\section{Fourth-power law for the crystalline fraction on quenching}

An amorphous phase-change volume is cooled from a temperature $T_0$ to a final temperature $T_f<T_0$ at the constant rate $Q=-dT/dt>0$. Crystals nucleate and grow on the way down. Let $I(T)$ be the number of nuclei born per unit amorphous volume and unit time, and let $u(T)\ge 0$ be the speed at which a crystal surface advances along its normal. The crystalline volume fraction left at $T_f$ is
\begin{equation}
X=1-\exp\!\left[-\left(\frac{Q_c}{Q}\right)^{4}\right],
\label{eq:law}
\end{equation}
with a critical rate $Q_c$ that does not depend on $Q$:
\begin{equation}
Q_c^4=\frac{4\pi}{3}\int_{T_f}^{T_0} I(T)\,w(T)^3\,dT,
\qquad
w(T)=\int_{T_f}^{T}u(T')\,dT'.
\label{eq:qc}
\end{equation}
The function $w$ has the dimension of speed times temperature, so the right-hand side of the first equation is the fourth power of a cooling rate.

\subsection{Premises and conventions}

\begin{enumerate}
\item The temperature is uniform in space and follows $T(t)=T_0-Qt$. Cooling ends at $t_f=(T_0-T_f)/Q$. The heat released by crystallisation does not change this course.
\item At $t=0$ the volume is amorphous and holds no nuclei.
\item Nucleation is steady: the rate $I$ depends on the momentary temperature alone. Births are random, and births in separate small cells of space and time are independent. A nucleus starts with zero radius.
\item Growth is isotropic, and $u$ depends on the momentary temperature alone. Between times $s$ and $t$ a crystalline region expands to all points within the distance
\begin{equation}
r(s,t)=\int_s^t u\bigl(T(t')\bigr)\,dt'
\label{eq:r}
\end{equation}
of it. Crystals born in the interval are added in the same way. Crystalline material stays crystalline.
\item The volume is unbounded (bulk), and $I$ and $u$ are bounded and piecewise continuous on $[T_f,T_0]$.
\end{enumerate}

Two facts follow from the fourth premise. First, distances add: $r(s',s)+r(s,t)=r(s',t)$ for $s'\le s\le t$. Second, a ball that expands by a fixed distance is again a ball, so the crystalline region at time $t$ is the union of balls of radius $r(s,t)$ about all nuclei born at times $s\le t$. This holds with impingement included, because the union of balls expands to the union of the expanded balls.

The symbol $X$ denotes the expected volume fraction. The statistics are the same at every point of the bulk. The average over a volume of the chance of being crystalline therefore equals that chance at any one point, and $X$ is the probability that a chosen point is crystalline.

\subsection{First derivation: the first birth within reach of a point}

Choose a point $P$ and look back from the end of the quench. A nucleus born at time $s$ reaches $P$ by $t_f$ if and only if it is born in the ball $B(s)$ centred at $P$ with radius
\begin{equation}
\rho(s)=r(s,t_f).
\label{eq:rho}
\end{equation}
The ball shrinks as $s$ rises and has zero radius at $t_f$. Since the final crystalline region is the union of balls about the nuclei, $P$ is amorphous at $t_f$ if and only if no nucleus was born in $B(s)$ at any $s$ between $0$ and $t_f$.

The rate $I$ refers to amorphous volume, so the amorphous part of $B(s)$ is needed. Suppose that no birth has yet occurred within reach, that is, none in $B(s')$ for any $s'<s$. Then $B(s)$ is wholly amorphous at time $s$. For if some point $z$ in $B(s)$ were crystalline, it would lie in the ball of a nucleus born at a place $y$ and a time $s'<s$, with $|z-y|\le r(s',s)$. The triangle inequality would give
\begin{equation}
|y-P|\le |y-z|+|z-P|\le r(s',s)+r(s,t_f)=\rho(s').
\end{equation}
That nucleus would have been born in $B(s')$, against the supposition.

Let $p(s)$ be the probability that no birth within reach has occurred up to time $s$. Given that none has occurred, the volume open to nucleation is the full ball, and the probability of a first birth during $ds$ is $I\,(4\pi/3)\rho^3\,ds$. Births elsewhere do not affect this probability, by the third premise. Hence
\begin{equation}
\frac{dp}{ds}=-\frac{4\pi}{3}\,I\bigl(T(s)\bigr)\,\rho(s)^3\,p,
\qquad p(0)=1.
\label{eq:survival}
\end{equation}
Separation of variables gives
\begin{equation}
p(t_f)=\exp\!\left[-\frac{4\pi}{3}\int_0^{t_f}I\bigl(T(s)\bigr)\,\rho(s)^3\,ds\right].
\label{eq:ptime}
\end{equation}

The constant cooling rate now turns time into temperature. With $dt'=-dT'/Q$, the reach of a nucleus born at temperature $T$ is
\begin{equation}
\rho=\int_s^{t_f}u\,dt'=\frac1Q\int_{T_f}^{T}u(T')\,dT'=\frac{w(T)}{Q}.
\label{eq:reach}
\end{equation}
The same substitution in the outer integral reverses its limits, and the minus sign restores their order:
\begin{equation}
\frac{4\pi}{3}\int_0^{t_f}I\rho^3\,ds
=\frac{4\pi}{3}\int_{T_f}^{T_0}I(T)\,\frac{w(T)^3}{Q^3}\,\frac{dT}{Q}
=\frac{Q_c^4}{Q^4}.
\end{equation}
Three powers of $1/Q$ come from the volume that a crystal can reach, and one comes from the time available for births. Since $X=1-p(t_f)$, Eqs.~(\ref{eq:law}) and (\ref{eq:qc}) follow.

\subsection{Second derivation: balance of the free crystal surface}

This route follows the whole population of crystals forward and asks how fast their free surface sweeps up amorphous material.

\paragraph{Fictitious births.} Add to the real nuclei fictitious ones, born at the same rate $I$ per unit volume inside the crystalline region and independent of everything else. All births together then have the rate $I$ per unit total volume. Give each birth, real or fictitious, a ball of radius $r(s,t)$ that grows without regard to the others.

The additions leave the union of balls unchanged. To see this, take a point $z$ covered at time $t$. The births whose balls contain $z$ are finite in number, because rates, radii and duration are bounded. Choose the earliest of them, born at $y$ at time $s$. If it were fictitious, $y$ would have been crystalline at $s$ and so would have lain in the ball of a real nucleus born earlier, at $y'$ and $s'$. Then
\begin{equation}
|z-y'|\le |z-y|+|y-y'|\le r(s,t)+r(s',s)=r(s',t),
\end{equation}
and the earlier ball would also contain $z$, against the choice. The earliest birth is therefore real, and $z$ belongs to the real crystalline region.

\paragraph{Totals of the unhindered balls.} Per unit volume, let $N$ be the mean number of balls, $L$ the mean sum of their radii, $A$ the mean sum of their surface areas $4\pi r^2$ and $V$ the mean sum of their volumes, with overlaps counted repeatedly. Every radius grows at the speed $u$, and new balls enter with zero radius. Therefore
\begin{equation}
\frac{dN}{dt}=I,\qquad
\frac{dL}{dt}=uN,\qquad
\frac{dA}{dt}=8\pi uL,\qquad
\frac{dV}{dt}=uA.
\label{eq:chain}
\end{equation}
The third relation uses $d(4\pi r^2)/dt=8\pi r u$, and the fourth uses $d(4\pi r^3/3)/dt=4\pi r^2u$. All four totals vanish at $t=0$.

\paragraph{The free part of the surface.} A surface point of one ball borders amorphous material if no other ball covers it. Births in separate cells of space and time are independent, so the existence of the marked ball does not alter the statistics of the others. They leave the point uncovered with probability $1-X(t)$. The mean free surface per unit volume is thus $(1-X)A$. During $dt$ it advances by $u\,dt$; overlaps of the advancing layers where crystals meet are of second order in $dt$. New nuclei add no volume at birth. The balance is
\begin{equation}
\frac{dX}{dt}=u\,(1-X)\,A=(1-X)\frac{dV}{dt}.
\label{eq:balance}
\end{equation}
With $X=V=0$ at the start, integration gives $-\ln(1-X)=V$, or
\begin{equation}
X=1-e^{-V}.
\label{eq:xv}
\end{equation}

\paragraph{Integration over temperature.} It remains to find $V$ at $T_f$. With $dt=-dT/Q$ the chain (\ref{eq:chain}) becomes
\begin{equation}
\frac{dN}{dT}=-\frac{I}{Q},\quad
\frac{dL}{dT}=-\frac{uN}{Q},\quad
\frac{dA}{dT}=-\frac{8\pi uL}{Q},\quad
\frac{dV}{dT}=-\frac{uA}{Q}.
\label{eq:chainT}
\end{equation}
The totals vanish at $T_0$, whereas $w$ vanishes at $T_f$ and satisfies $dw/dT=u$. In each of the following integrations by parts the boundary term is therefore zero at both ends:
\begin{align}
V(T_f)&=\frac1Q\int_{T_f}^{T_0}A\,\frac{dw}{dT}\,dT
=\frac{8\pi}{Q^2}\int_{T_f}^{T_0}L\,u\,w\,dT,
\label{eq:p1}\\
\int_{T_f}^{T_0}L\,u\,w\,dT
&=\int_{T_f}^{T_0}L\,\frac{d}{dT}\!\left(\frac{w^2}{2}\right)dT
=\frac1Q\int_{T_f}^{T_0}N\,u\,\frac{w^2}{2}\,dT,
\label{eq:p2}\\
\int_{T_f}^{T_0}N\,u\,\frac{w^2}{2}\,dT
&=\int_{T_f}^{T_0}N\,\frac{d}{dT}\!\left(\frac{w^3}{6}\right)dT
=\frac1Q\int_{T_f}^{T_0}I\,\frac{w^3}{6}\,dT.
\label{eq:p3}
\end{align}
Together they give
\begin{equation}
V(T_f)=\frac{8\pi}{6\,Q^4}\int_{T_f}^{T_0}I(T)\,w(T)^3\,dT=\frac{Q_c^4}{Q^4},
\label{eq:vfinal}
\end{equation}
since $8\pi/6=4\pi/3$. Insertion in Eq.~(\ref{eq:xv}) yields Eq.~(\ref{eq:law}). Here the exponent four counts the links of the chain: number, radius, area and volume each take one integration over time, and each integration brings one factor $1/Q$.

\subsection{What each route assumes}

Both routes rest on the five premises. They use them at different places.

\paragraph{First route.} It assumes that the chance of a birth in the amorphous part of a region depends on the present temperature and not on earlier births elsewhere. It assumes that reach is given by straight distance, with the same $u$ for every crystal. This makes the region within reach a ball and keeps that ball amorphous until the first birth in it. The route needs no fictitious nuclei, no surface area and no equation for $X$ during the quench. The quantity $p(s)$ is not the amorphous fraction at time $s$; it refers to the fate of $P$ at $t_f$. The constancy of $Q$ enters after Eq.~(\ref{eq:ptime}), which therefore holds for any prescribed cooling course under the remaining premises.

\paragraph{Second route.} It assumes that the population may be completed by independent fictitious births, and the triangle inequality justifies this for a common growth speed. It assumes that a marked ball is independent of all others, which supplies the factor $1-X$. It further assumes that the free surface has a definite mean area per unit volume, so that a balance in $dt$ can be written. In return it gives $X=1-e^{-V}$ at every moment of the quench. The constancy of $Q$ enters in Eq.~(\ref{eq:chainT}).

\paragraph{The premise of no initial nuclei.} The second route shows directly what this premise does. Let $n_0$ nuclei of zero radius per unit volume be present at $T_0$, placed independently and at random. Then $N(T_0)=n_0$, and the boundary term in Eq.~(\ref{eq:p3}) is $n_0w(T_0)^3/6$ instead of zero. The exponent becomes
\begin{equation}
V(T_f)=\frac{4\pi}{3}\,\frac{n_0\,w(T_0)^3}{Q^3}+\frac{Q_c^4}{Q^4}.
\label{eq:n0}
\end{equation}
Nuclei already present contribute a third power, because they skip the integration that creates them. The pure fourth power requires $n_0=0$ whenever $w(T_0)>0$.

\subsection{Consequences for the cooling rate}

At $Q=Q_c$ the crystalline fraction is $1-1/e$. With $\Lambda=(Q_c/Q)^4$, differentiation of Eq.~(\ref{eq:law}) gives
\begin{equation}
\frac{dX}{d\ln Q}=-4\Lambda e^{-\Lambda}.
\end{equation}
The factor $\Lambda e^{-\Lambda}$ has the derivative $(1-\Lambda)e^{-\Lambda}$ with respect to $\Lambda$ and is largest at $\Lambda=1$. On a logarithmic rate axis $X$ thus falls most steeply at $Q_c$, with slope $-4/e$. If a fraction $\varepsilon$ may crystallise, solving $X\le\varepsilon$ for the rate gives
\begin{equation}
Q\ge\frac{Q_c}{\left[-\ln(1-\varepsilon)\right]^{1/4}}.
\label{eq:qmin}
\end{equation}

\subsection{A model line cell with slow heat removal}

Consider a model of a GeTe line cell. Its kinetic parameters are assumed, so the numbers below belong to the model and not to GeTe. The line cools from 900 K to 300 K. With $x=(T-T_f)/(T_0-T_f)$ the assumed rates are
\begin{equation}
I=I_0\,\frac{27}{4}\,x(1-x)^2,\qquad
u=u_0\,\frac{27}{4}\,x^2(1-x).
\end{equation}
They vanish at both ends of the range and reach their maxima $I_0$ at $x=1/3$ and $u_0$ at $x=2/3$. The assumed maxima are $I_0=$ 0.001 nm$^{-3}$\,ns$^{-1}$ and $u_0=$ 0.01 nm/ns.

Integration of the growth speed gives
\begin{equation}
w=u_0(T_0-T_f)\,\frac{9}{16}\,x^3(4-3x),
\end{equation}
and Eq.~(\ref{eq:qc}) becomes
\begin{equation}
Q_c=(T_0-T_f)\left(\frac{4\pi}{3}\,J\,I_0u_0^3\right)^{1/4},
\quad
J=\frac{3^9}{2^{14}}\int_0^1x^{10}(1-x)^2(4-3x)^3\,dx.
\end{equation}
The integral gives $J=$ 0.00694, and the critical rate is 1.39 K/ns. For a permitted crystalline fraction of 0.01, Eq.~(\ref{eq:qmin}) requires at least 4.40 K/ns.

The bulk premise can be checked for a finite line. Let it be a rectangular block of length 400 nm, width 100 nm and thickness 80 nm, whose faces neither create crystals nor let them enter. The block is convex, so the straight path from a nucleus to a point stays inside it, and the first derivation applies with $B(s)$ replaced by its part inside the block. This part is no larger than the ball, so the local crystalline probability nowhere exceeds the bulk value $X$. It equals $X$ at every point farther from all faces than the largest reach,
\begin{equation}
\rho_0=\frac{w(T_0)}{Q}=\frac{9}{16}\,\frac{u_0(T_0-T_f)}{Q}.
\end{equation}
For edges $a,b,c$ longer than $2\rho_0$, these points fill the share
\begin{equation}
f=\left(1-\frac{2\rho_0}{a}\right)\left(1-\frac{2\rho_0}{b}\right)\left(1-\frac{2\rho_0}{c}\right)
\end{equation}
of the block. The expected crystalline fraction $\bar X$ of the whole line therefore satisfies $fX\le\bar X\le X$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Q$ (K/ns) & $\rho_0$ (nm) & $(Q_c/Q)^4$ & $X$ & $fX$\\
\hline
1 & 3.38 & 3.7653 & 0.9768 & 0.8200\\
2 & 1.69 & 0.2353 & 0.2097 & 0.1924\\
5 & 0.675 & 0.0060 & 0.0060 & 0.0058\\
\hline
\end{tabular}
\end{center}

Slow heat removal acts through $Q$. Halving the rate doubles the reach of every nucleus and the time spent in each temperature interval, so the exponent grows by the factor $2^4=16$. In the first row more than nine tenths of the bulk volume is crystalline at the end of the quench; in the last row it is less than one hundredth.

How sharply does the crystalline fraction fall as the cooling rate rises, and how closely do the bounds confine it in the finite line? The plot shows $X$ and $fX$ against $Q$ for the block of 400 nm × 100 nm × 80 nm cooled from 900 K to 300 K, with $I_0=$ 0.001 nm$^{-3}$\,ns$^{-1}$ and $u_0=$ 0.01 nm/ns. The bulk value falls most steeply at $Q_c$, and the bounds draw together at faster cooling; at the slow end $fX$ sinks only because the growing reach $\rho_0$ reduces the share $f$, so the bound becomes weaker there.

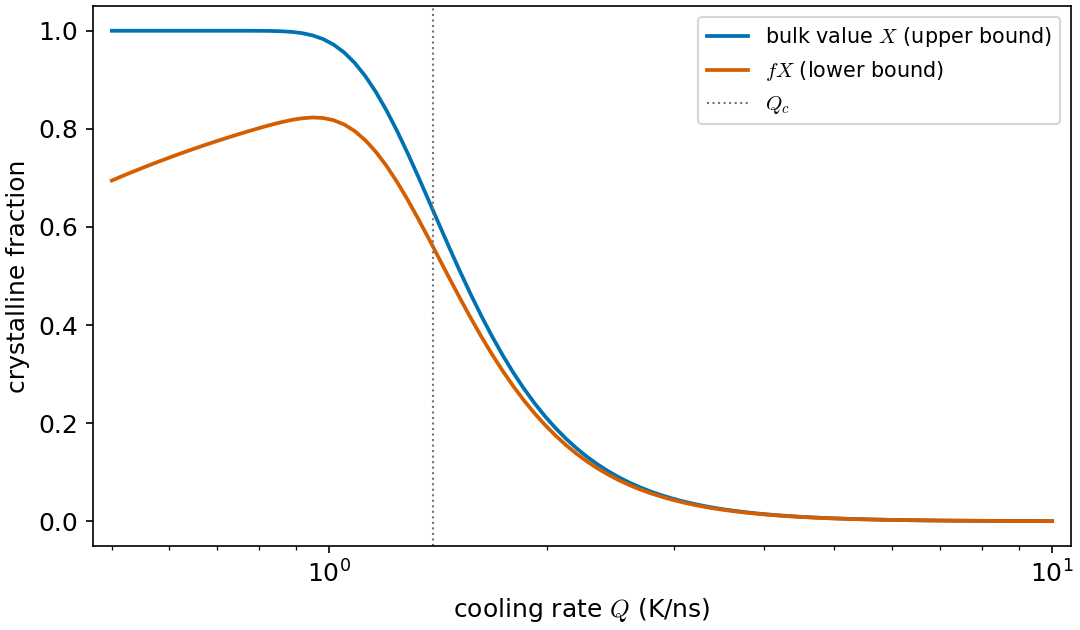

